Dear colleague,

Consider an elongated metal grain in a memory oxide. Two questions about it share one calculation: how strongly does the grain polarize in a field along its axis, and at which photon energies does it oscillate without any applied field? Legendre functions of both kinds answer them.

\textbf{Premises.} The grain is a prolate spheroid with semi-axes $a>b$, the longer one along $z$. The oxide fills all space outside it. The relative permittivities $\varepsilon$ (grain) and $\varepsilon_m>0$ (oxide) are real, uniform, isotropic and local. The field is quasi-static, $\mathbf E=-\nabla\Phi$, and all mobile charge is accounted for in $\varepsilon$. Hence $\nabla^2\Phi=0$ on each side, while $\Phi$ and $\varepsilon\,\partial_n\Phi$ are continuous at the interface. I treat potentials that are symmetric about $z$.

\textbf{Coordinates.} Let $f=\sqrt{a^2-b^2}$, let $\rho$ be the distance from the axis, and set
\begin{equation}
z=f\xi\eta,\qquad \rho=f\sqrt{(\xi^2-1)(1-\eta^2)},\qquad \xi\ge1,\quad -1\le\eta\le1 .
\label{coord}
\end{equation}
The surface $\xi=\xi_0$ has semi-axes $f\xi_0$ and $f\sqrt{\xi_0^2-1}$. It is therefore the grain surface if $\xi_0=a/f=1/e$, where $e$ is the eccentricity. Differentiating \eqref{coord} gives the scale factors
\begin{equation}
h_\xi=f\sqrt{\frac{\xi^2-\eta^2}{\xi^2-1}},\qquad
h_\eta=f\sqrt{\frac{\xi^2-\eta^2}{1-\eta^2}},\qquad h_\varphi=\rho .
\end{equation}
Since $h_\eta h_\varphi/h_\xi=f(\xi^2-1)$ and $h_\xi h_\varphi/h_\eta=f(1-\eta^2)$, Laplace's equation becomes
\begin{equation}
\partial_\xi\!\left[(\xi^2-1)\,\partial_\xi\Phi\right]+\partial_\eta\!\left[(1-\eta^2)\,\partial_\eta\Phi\right]=0 .
\label{laplace}
\end{equation}

\textbf{Separation.} The Legendre polynomials are complete on $[-1,1]$, so write $\Phi=\sum_l F_l(\xi)P_l(\eta)$. Multiply \eqref{laplace} by $P_l(\eta)$ and integrate over $\eta$, by parts twice in the second term. The boundary terms vanish with $1-\eta^2$, and Legendre's equation for $P_l(\eta)$ leaves
\begin{equation}
\frac{d}{d\xi}\!\left[(\xi^2-1)\frac{dF_l}{d\xi}\right]=l(l+1)F_l .
\label{radial}
\end{equation}
One solution is $P_l(\xi)$. Its zeros lie in $(-1,1)$ and $P_l(1)=1$, so it is positive for $\xi>1$. I can therefore define a second function by
\begin{equation}
Q_l(\xi)=P_l(\xi)\int_\xi^\infty\frac{ds}{(s^2-1)\,P_l(s)^2} .
\label{Q}
\end{equation}
To see that it solves \eqref{radial}, call the integral $u$, so that $u'=-1/[(\xi^2-1)P_l^2]$. Then $(\xi^2-1)Q_l'=(\xi^2-1)P_l'u-1/P_l$. Differentiating once more gives $l(l+1)P_lu-P_l'/P_l^2+P_l'/P_l^2=l(l+1)Q_l$, as required. The same first derivative gives the Wronskian
\begin{equation}
P_lQ_l'-P_l'Q_l=-\frac{1}{\xi^2-1} .
\label{wronskian}
\end{equation}

If $P_l(s)\sim c_l s^l$ at large $s$, then \eqref{Q} gives
\begin{equation}
Q_l(\xi)\sim\frac{1}{(2l+1)\,c_l\,\xi^{l+1}},\qquad \xi\to\infty .
\label{far}
\end{equation}
At $\xi\to1$ the integral in \eqref{Q} diverges logarithmically. A finite potential on the segment between the foci thus selects $P_l(\xi)$ inside the grain. Outside, the part of the potential produced by the grain must vanish at infinity, which selects $Q_l(\xi)$.

For $l=1$, the splitting $1/[s^2(s^2-1)]=1/(s^2-1)-1/s^2$ yields
\begin{equation}
Q_1(\xi)=\frac{\xi}{2}\ln\frac{\xi+1}{\xi-1}-1 .
\label{Q1}
\end{equation}

\textbf{Response to an axial field.} The applied potential is $-E_0z=-E_0f\,\xi\eta$, a pure $l=1$ term. Put
\begin{equation}
\Phi_{\rm in}=A\,\xi\eta,\qquad \Phi_{\rm out}=-E_0f\,\xi\eta+B\,Q_1(\xi)\,\eta .
\end{equation}
Terms with other $l$ obey matching conditions without a source. They vanish unless $\varepsilon$ satisfies the mode condition for that $l$, derived below; I assume here that it does not. The normal derivative is $h_\xi^{-1}\partial_\xi$, with the same $h_\xi$ on both sides, so the two interface conditions read
\begin{equation}
A\xi_0=-E_0f\xi_0+BQ_1(\xi_0),\qquad
\varepsilon A=\varepsilon_m\left[-E_0f+BQ_1'(\xi_0)\right].
\label{match}
\end{equation}
Eliminating $A$ gives
\begin{equation}
B\left[\frac{\varepsilon Q_1(\xi_0)}{\xi_0}-\varepsilon_mQ_1'(\xi_0)\right]=(\varepsilon-\varepsilon_m)E_0f .
\end{equation}
By \eqref{wronskian}, $Q_1'(\xi_0)=Q_1(\xi_0)/\xi_0-1/[\xi_0(\xi_0^2-1)]$. Inserting this and multiplying by $\xi_0(\xi_0^2-1)$, we find
\begin{equation}
B=\frac{E_0f\,\xi_0(\xi_0^2-1)(\varepsilon-\varepsilon_m)}{\varepsilon_m+L(\varepsilon-\varepsilon_m)},
\qquad L=(\xi_0^2-1)\,Q_1(\xi_0).
\label{BL}
\end{equation}
The first condition in \eqref{match} now gives $A=-E_0f\varepsilon_m/[\varepsilon_m+L(\varepsilon-\varepsilon_m)]$. Because $\xi\eta=z/f$, the internal field is uniform:
\begin{equation}
E_{\rm in}=\frac{\varepsilon_mE_0}{\varepsilon_m+L(\varepsilon-\varepsilon_m)}
=E_0-\frac{L\,\Pi}{\varepsilon_0\varepsilon_m},\qquad \Pi=\varepsilon_0(\varepsilon-\varepsilon_m)E_{\rm in}.
\end{equation}
Here $\Pi$ is the polarization in excess of that of the oxide. The second form identifies $L$ as the axial depolarization factor.

For the dipole moment, go far away. There $r^2=f^2(\xi^2+\eta^2-1)$, so $\xi\sim r/f$ and $\eta\to\cos\theta$. Equation \eqref{far} with $c_1=1$ gives $Q_1\sim1/(3\xi^2)$, and the grain's potential tends to $Bf^2\cos\theta/(3r^2)$. Compare this with $p\cos\theta/(4\pi\varepsilon_0\varepsilon_mr^2)$, the potential of a dipole $p$ in the oxide. With the convention $p=\varepsilon_0\varepsilon_m\alpha E_0$ and the volume $V=\tfrac{4\pi}{3}ab^2=\tfrac{4\pi}{3}f^3\xi_0(\xi_0^2-1)$, the result is
\begin{equation}
\boxed{\;\alpha=V\,\frac{\varepsilon-\varepsilon_m}{\varepsilon_m+L(\varepsilon-\varepsilon_m)}\;}
\label{alpha}
\end{equation}

\textbf{How shape enters.} Let $q=a/b$, so that $\xi_0^2=q^2/(q^2-1)$. Insert \eqref{Q} for $l=1$ into $L$ and substitute $s=\xi_0/w$:
\begin{equation}
L=(\xi_0^2-1)\int_0^1\frac{w^2\,dw}{\xi_0^2-w^2}
=\int_0^1\frac{w^2\,dw}{q^2(1-w^2)+w^2} .
\label{shape}
\end{equation}
For $0<w<1$ the denominator grows with $q$. Hence $L$ decreases as the grain is elongated, starting from $1/3$ for the sphere, $q\to1$.

\textbf{Free surface modes.} Now remove the applied field. For each $l$ the potentials are $A_lP_l(\xi)P_l(\eta)$ inside and $B_lQ_l(\xi)P_l(\eta)$ outside. Matching at $\xi_0$ requires
\begin{equation}
A_lP_l(\xi_0)=B_lQ_l(\xi_0),\qquad \varepsilon A_lP_l'(\xi_0)=\varepsilon_mB_lQ_l'(\xi_0).
\label{free}
\end{equation}
For $l=0$ we have $P_0'=0$ but $Q_0'\ne0$, so both amplitudes vanish. For $l\ge1$, a nonzero solution exists if and only if
\begin{equation}
\boxed{\;\frac{\varepsilon}{\varepsilon_m}=\frac{P_l(\xi_0)\,Q_l'(\xi_0)}{P_l'(\xi_0)\,Q_l(\xi_0)}\;}
\label{mode}
\end{equation}
The division is allowed: $Q_l>0$ by \eqref{Q}, and $P_l'>0$ for $\xi>1$, because its zeros lie between those of $P_l$ and its leading coefficient is positive. The Wronskian turns \eqref{mode} into
\begin{equation}
\frac{\varepsilon}{\varepsilon_m}=1-\frac{1}{L_l},\qquad L_l=(\xi_0^2-1)\,P_l'(\xi_0)\,Q_l(\xi_0).
\label{Ll}
\end{equation}
Thus $L_1=L$, and the $l=1$ mode sits at the pole of \eqref{alpha}.

What sign must $\varepsilon$ have? By \eqref{radial}, $(\xi^2-1)Q_l'$ increases with $\xi$. By \eqref{far} and \eqref{wronskian} it tends to zero at infinity for $l\ge1$. It is therefore negative at finite $\xi$, so $Q_l'<0$, and the right side of \eqref{mode} is negative. With \eqref{Ll} this means $0<L_l<1$. In the sphere limit $\xi_0\to\infty$, equation \eqref{far} gives $L_l\to l/(2l+1)$ and $\varepsilon/\varepsilon_m\to-(l+1)/l$.

\textbf{From permittivity to photon energy.} Take as a further premise a lossless free-carrier metal with positive background permittivity $\varepsilon_\infty$ and plasma energy $W_p$. At photon energy $W$,
\begin{equation}
\varepsilon(W)=\varepsilon_\infty-\frac{W_p^2}{W^2} .
\label{drude}
\end{equation}
Setting this equal to $\varepsilon_m(1-1/L_l)$ and solving for $W$ gives
\begin{equation}
W_l=\frac{W_p}{\sqrt{\varepsilon_\infty+\varepsilon_m(1/L_l-1)}} .
\label{energy}
\end{equation}
The root is real because $0<L_l<1$. A smaller $L_l$ means a lower mode energy.

For $l=2$ we need $P_2=(3\xi^2-1)/2$ and
\begin{equation}
Q_2(\xi)=\frac{3\xi^2-1}{4}\ln\frac{\xi+1}{\xi-1}-\frac{3\xi}{2} .
\label{Q2}
\end{equation}
To check this against \eqref{Q}, divide by $P_2$ and differentiate:
\begin{equation}
\frac{d}{d\xi}\frac{Q_2}{P_2}=-\frac{1}{\xi^2-1}+\frac{3(3\xi^2+1)}{(3\xi^2-1)^2}
=-\frac{4}{(\xi^2-1)(3\xi^2-1)^2} .
\end{equation}
This is $-1/[(\xi^2-1)P_2^2]$, and $Q_2/P_2$ vanishes at infinity, as \eqref{Q} demands.

\textbf{A grain of aspect ratio 3.} Take a model metal grain with $a/b=3$ in a model memory oxide. The material parameters are assumed: $\varepsilon_m=4$, $\varepsilon_\infty=9$ and $W_p=9$ eV. The geometry gives $\xi_0=1.061$, and equations \eqref{Q1}, \eqref{BL}, \eqref{Q2} and \eqref{Ll} give
\begin{equation}
L_1=0.109,\qquad L_2=0.200 .
\end{equation}
The modes therefore require $\varepsilon/\varepsilon_m=-8.20$ for $l=1$ and $-4.01$ for $l=2$. By \eqref{energy} their energies are
\begin{equation}
W_1=1.39\ {\rm eV},\qquad W_2=1.80\ {\rm eV} .
\end{equation}
A sphere of the same model metal in the same oxide has $L_1=1/3$ and its $l=1$ mode at 2.18 eV. Elongation has lowered this mode.

The aspect ratio $a/b$ is varied in the plot of the mode energies $W_1$ and $W_2$, with $\varepsilon_m=4$, $\varepsilon_\infty=9$ and $W_p=9$ eV held fixed. Both energies fall as the grain is elongated, and the $l=2$ mode stays above the $l=1$ mode. Towards $a/b=1$ the $l=1$ curve approaches the sphere's value.

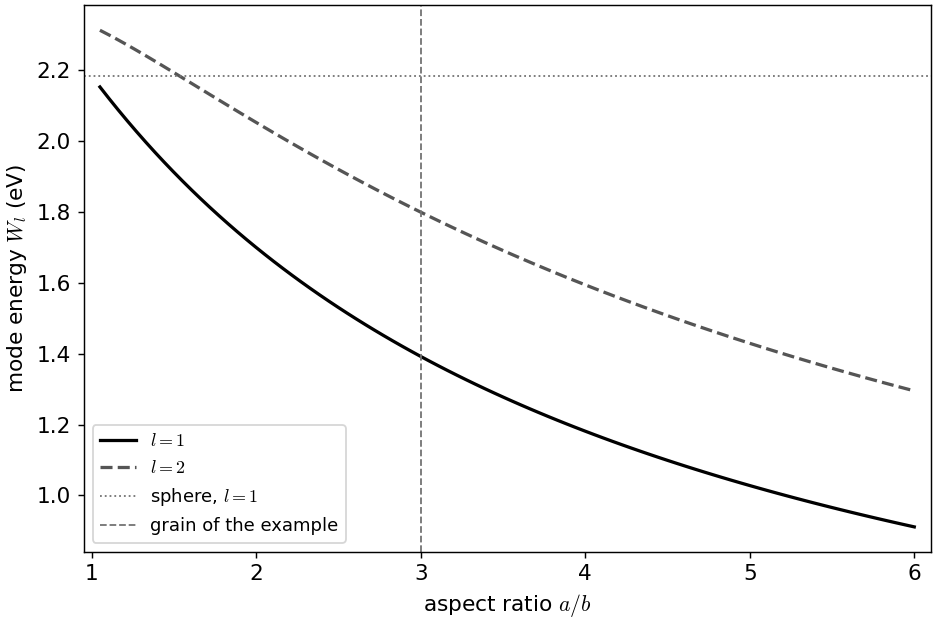

Suppose you now apply an axial field at a photon energy of 1 eV, below $W_1$. Equation \eqref{drude} gives $\varepsilon=-72.0$, and \eqref{alpha} gives
\begin{equation}
\frac{\alpha}{V}=17.8 .
\end{equation}
The sphere gives $\alpha/V=3.56$. At equal volume and equal applied field, the elongated model grain thus carries 5.01 times the dipole moment of the sphere.

With best regards,\\
your colleague in theory